# Airy levels and mean depth in an N-polar GaN channel

## Problem

A GaN channel with N-polar growth direction lies on an AlGaN back barrier. The positive polarisation charge at the GaN/AlGaN interface binds a two-dimensional electron gas on the GaN side. The well is modelled by a hard wall at the interface and a uniform electric field in the GaN.

- **(a)** Find the bound-state energies. [6 marks]
- **(b)** Normalise the wave functions. [3 marks]
- **(c)** Find the mean depth of an electron in each level. [4 marks]
- **(d)** Confirm the mean depth from the field dependence of the energy. [2 marks]
- **(e)** Relate the uniform field to the sheet density of the gas. [3 marks]
- **(f)** Evaluate the first three levels for the data given there. [2 marks]

## Premises and conventions

1. The axis $z$ starts at the interface and points along the growth direction, into the GaN and towards the surface. The depth of an electron is its distance $z$ from the interface.
2. The elementary charge is $e>0$, so an electron carries $-e$. The electric field in the GaN is $+F\hat{z}$ with $F>0$. The force on an electron is $-eF\hat{z}$ and presses it against the barrier.
3. The conduction band is described by an envelope function with a constant effective mass $m$ along $z$. Motion in the plane separates off, and $E$ denotes the energy of the motion along $z$.
4. The barrier is impenetrable, and the GaN is treated as the half-line $z>0$. With the band edge at $z=0^+$ as the zero of energy,

$$V(z)=eFz\quad(z>0),\qquad \psi(0)=0 .$$

5. Levels are numbered $i=1,2,3,\dots$ from the lowest upwards.

## Solution

### (a) Energies

**Step 1: scaling.** For $z>0$ the Schrödinger equation is

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dz^2}+eFz\,\psi=E\psi .$$

Rearranged, it reads

$$\frac{d^2\psi}{dz^2}=\frac{2meF}{\hbar^2}\left(z-\frac{E}{eF}\right)\psi .$$

Define a length $\ell$ and an energy $W$ by

$$\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad W=eF\ell=\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3}.$$

The second form of $W$ follows from $W^3=e^3F^3\ell^3=e^3F^3\,\hbar^2/(2meF)$. Introduce the dimensionless coordinate

$$\xi=\frac{1}{\ell}\left(z-\frac{E}{eF}\right)=\frac{z}{\ell}-\frac{E}{W}.$$

Since $d^2/d\xi^2=\ell^2\,d^2/dz^2$, the equation becomes

$$\frac{d^2\psi}{d\xi^2}=\ell^3\,\frac{2meF}{\hbar^2}\,\xi\,\psi=\xi\,\psi .$$

This is Airy's equation.

**Step 2: behaviour at large depth.** The general solution is $\psi=c_1\,\mathrm{Ai}(\xi)+c_2\,\mathrm{Bi}(\xi)$. For $\xi\to+\infty$ the two functions behave as

$$\mathrm{Ai}(\xi)\sim\frac{e^{-\frac23\xi^{3/2}}}{2\sqrt{\pi}\,\xi^{1/4}},\qquad \mathrm{Bi}(\xi)\sim\frac{e^{+\frac23\xi^{3/2}}}{\sqrt{\pi}\,\xi^{1/4}} .$$

A bound state must be square-integrable. The growth of $\mathrm{Bi}$ therefore requires $c_2=0$, and

$$\psi(z)=c_1\,\mathrm{Ai}\!\left(\frac{z}{\ell}-\frac{E}{W}\right).$$

**Step 3: the wall.** The condition $\psi(0)=0$ with $c_1\neq0$ gives

$$\mathrm{Ai}\!\left(-\frac{E}{W}\right)=0 .$$

So $-E/W$ must be a zero of $\mathrm{Ai}$.

**Step 4: sign and number of the zeros.** Multiply the Schrödinger equation by $\psi^*$ and integrate over $z>0$. Integration by parts of the kinetic term leaves no boundary contribution, because $\psi$ vanishes at the wall and decays at large depth. Hence

$$E\int_0^\infty|\psi|^2dz=\int_0^\infty\left(\frac{\hbar^2}{2m}\left|\frac{d\psi}{dz}\right|^2+eFz|\psi|^2\right)dz>0 .$$

Every bound-state energy is thus real and positive, and every zero of $\mathrm{Ai}$ is real and negative.

There are infinitely many such zeros. For $\xi<-1$ Airy's equation reads $f''=-|\xi|f$ with $|\xi|>1$. Sturm's comparison theorem, applied with $g''=-g$, places a zero of $f$ between any two neighbouring zeros of $g=\sin\xi$ in this range. Because $\mathrm{Ai}$ is an entire function that is not identically zero, its zeros do not accumulate at a finite point. They can therefore be ordered as $0>a_1>a_2>a_3>\dots$

**Result.** Setting $-E_i/W=a_i$ gives

$$\boxed{E_i=|a_i|\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3},\qquad \mathrm{Ai}(a_i)=0}$$

Each level has one state of motion along $z$, since the solution is fixed up to the factor $c_1$.

### (b) Normalisation

In level $i$ the coordinate is $\xi=z/\ell+a_i$, so $\xi$ runs from $a_i$ to $\infty$ and $dz=\ell\,d\xi$. The required integral follows from an antiderivative. Using $\mathrm{Ai}''=\xi\,\mathrm{Ai}$,

$$\frac{d}{d\xi}\left[\xi\,\mathrm{Ai}^2-\mathrm{Ai}'^2\right]=\mathrm{Ai}^2+2\xi\,\mathrm{Ai}\,\mathrm{Ai}'-2\,\mathrm{Ai}'\,\xi\,\mathrm{Ai}=\mathrm{Ai}^2 .$$

The bracket vanishes at infinity, because $\mathrm{Ai}$ and $\mathrm{Ai}'$ decay faster than any power. At the lower limit $\mathrm{Ai}(a_i)=0$, which leaves $-\mathrm{Ai}'(a_i)^2$. Therefore

$$\int_{a_i}^{\infty}\mathrm{Ai}(\xi)^2\,d\xi=\mathrm{Ai}'(a_i)^2 .$$

The right-hand side is not zero: a solution of a linear second-order equation that vanishes together with its slope at one point vanishes everywhere. The normalised wave function, with a real positive prefactor, is

$$\psi_i(z)=\frac{1}{\sqrt{\ell}\,|\mathrm{Ai}'(a_i)|}\,\mathrm{Ai}\!\left(\frac{z}{\ell}+a_i\right),\qquad z>0 .$$

### (c) Mean depth

**Step 1: first moment in $\xi$.** Consider the derivative

$$\frac{d}{d\xi}\left[\xi^2\mathrm{Ai}^2-\xi\,\mathrm{Ai}'^2+\mathrm{Ai}\,\mathrm{Ai}'\right].$$

Its three terms give, in order,

- $2\xi\,\mathrm{Ai}^2+2\xi^2\,\mathrm{Ai}\,\mathrm{Ai}'$,
- $-\mathrm{Ai}'^2-2\xi^2\,\mathrm{Ai}\,\mathrm{Ai}'$,
- $\mathrm{Ai}'^2+\xi\,\mathrm{Ai}^2$.

Their sum is $3\xi\,\mathrm{Ai}^2$. The bracket vanishes at infinity, and at $\xi=a_i$ it equals $-a_i\,\mathrm{Ai}'(a_i)^2$. Hence

$$\int_{a_i}^{\infty}\xi\,\mathrm{Ai}(\xi)^2\,d\xi=\frac{a_i}{3}\,\mathrm{Ai}'(a_i)^2 .$$

Division by the normalisation integral gives $\langle\xi\rangle_i=a_i/3$.

**Step 2: return to $z$.** From $z=\ell(\xi-a_i)$,

$$\langle z\rangle_i=\ell\left(\frac{a_i}{3}-a_i\right)=-\frac{2}{3}a_i\ell=\frac23|a_i|\ell .$$

Since $E_i=|a_i|W=|a_i|eF\ell$, the product $|a_i|\ell$ equals $E_i/(eF)$. Therefore

$$\boxed{\langle z\rangle_i=\frac{2E_i}{3eF}}$$

**Consequences.** The classical turning depth, where $eFz=E_i$, is $z_{t,i}=E_i/(eF)$. The mean depth is two thirds of it in every level. The mean potential energy is $eF\langle z\rangle_i=\frac23E_i$, which leaves $\frac13E_i$ for the mean kinetic energy along $z$.

### (d) Confirmation from the field dependence

Write $H$ for the Hamiltonian on the half-line and take $\psi_i$ real and normalised, so that $E_i=\int_0^\infty\psi_iH\psi_i\,dz$. The wall stays at $z=0$ for every $F$, so $\partial\psi_i/\partial F$ also vanishes there. $H$ can then be moved from one factor to the other by parts without boundary terms, and

$$\frac{dE_i}{dF}=\int_0^\infty\psi_i\frac{\partial H}{\partial F}\psi_i\,dz+E_i\frac{d}{dF}\int_0^\infty\psi_i^2\,dz .$$

The last term is zero because the norm stays equal to one. With $\partial H/\partial F=ez$ this becomes

$$\frac{dE_i}{dF}=e\langle z\rangle_i .$$

The result of part (a) has the form $E_i\propto F^{2/3}$ at fixed $m$, so $dE_i/dF=2E_i/(3F)$. Equating the two expressions returns $\langle z\rangle_i=2E_i/(3eF)$, without any integral over Airy functions.

### (e) Uniform field from the sheet density

Let $n(z)$ be the volume density of the electrons and $n_s=\int_0^\infty n\,dz$ their sheet density. The following premises are added.

- The GaN channel holds no charge besides these electrons.
- Its spontaneous and piezoelectric polarisation is uniform, so this polarisation has no divergence inside the channel.
- The static dielectric constant along the $c$ axis is $\kappa$.
- Above the gas the field has the value $F_t$, counted positive towards the surface.

Gauss's law for the local field $\mathcal{E}(z)$ reads

$$\kappa\varepsilon_0\frac{d\mathcal{E}}{dz}=-e\,n(z).$$

Integration from the interface to the region above the gas gives

$$\mathcal{E}(0^+)-F_t=\frac{en_s}{\kappa\varepsilon_0}.$$

The uniform field of the model is defined as the local field averaged over the electrons. Substituting $n$ from Gauss's law,

$$F=\frac{1}{n_s}\int_0^\infty n\,\mathcal{E}\,dz=-\frac{\kappa\varepsilon_0}{en_s}\int_0^\infty\mathcal{E}\frac{d\mathcal{E}}{dz}\,dz=\frac{\kappa\varepsilon_0}{2en_s}\left[\mathcal{E}(0^+)^2-F_t^2\right].$$

Factorising the difference of squares and inserting $\mathcal{E}(0^+)-F_t$ yields

$$F=\frac{\mathcal{E}(0^+)+F_t}{2}=F_t+\frac{en_s}{2\kappa\varepsilon_0}.$$

The shape of $n(z)$ has dropped out. The field can therefore be found before the wave functions are known.

### (f) Numerical illustration

**Data.** The N-polar channel is at 300 K and holds a sheet density $n_s$ = 10¹³ cm$^{-2}$. The field above the gas is $F_t$ = 0.02 V/nm. The effective mass along $z$ is assumed to be $m$ = 0.2 $m_e$, with $m_e$ the free-electron mass. The static dielectric constant of wurtzite GaN along $c$ is $\kappa$ = 10.4 (compiled value, Ioffe Institute). Because the mass is assumed, the energies and depths below are those of the model.

**Field.** Part (e) gives an electron contribution $en_s/(2\kappa\varepsilon_0)$ = 0.0870 V/nm. Adding $F_t$ gives

$F$ = 0.107 V/nm.

**Scales.** The length and energy units from part (a) are

$\ell$ = 1.21 nm and $W$ = 130 meV.

**Levels.** Multiplying $W$ by $|a_i|$ gives $E_i$. Dividing by $eF$ gives the turning depth, and two thirds of that is the mean depth.

| $i$ | $\lvert a_i\rvert$ | $E_i$ (meV) | $z_{t,i}$ (nm) | $\langle z\rangle_i$ (nm) |
|---|---|---|---|---|
| 1 | 2.338 | 303 | 2.83 | 1.89 |
| 2 | 4.088 | 530 | 4.95 | 3.30 |
| 3 | 5.521 | 716 | 6.69 | 4.46 |

In the lowest level the electron thus has an energy of 303 meV above the band edge at the interface and a mean depth of 1.89 nm in the GaN.

The depth $z$ is the horizontal coordinate of the figure, which shows the potential energy $eFz$ and the first three wave functions, drawn as $E_i+W\sqrt{\ell}\,\psi_i(z)$, at the fixed field $F$ = 0.107 V/nm. Each wave function starts at its level $E_i$ at the wall and decays back to it beyond the turning depth. The points mark the mean depths, which move away from the interface from level to level and lie at two thirds of the depth where $eFz=E_i$.

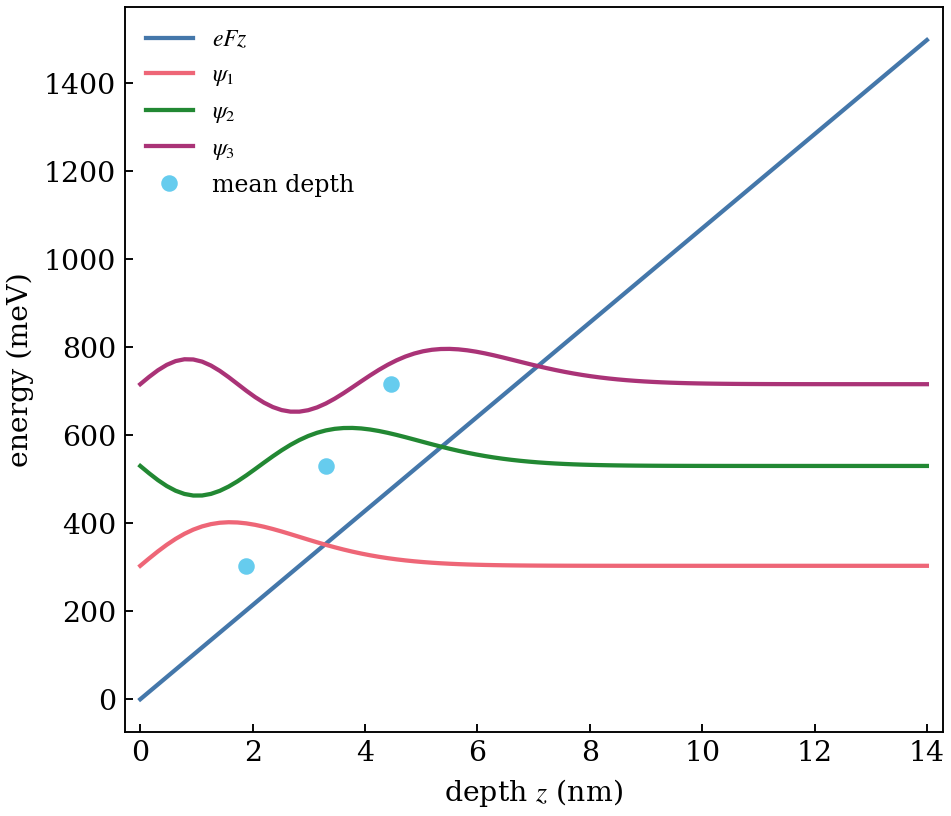

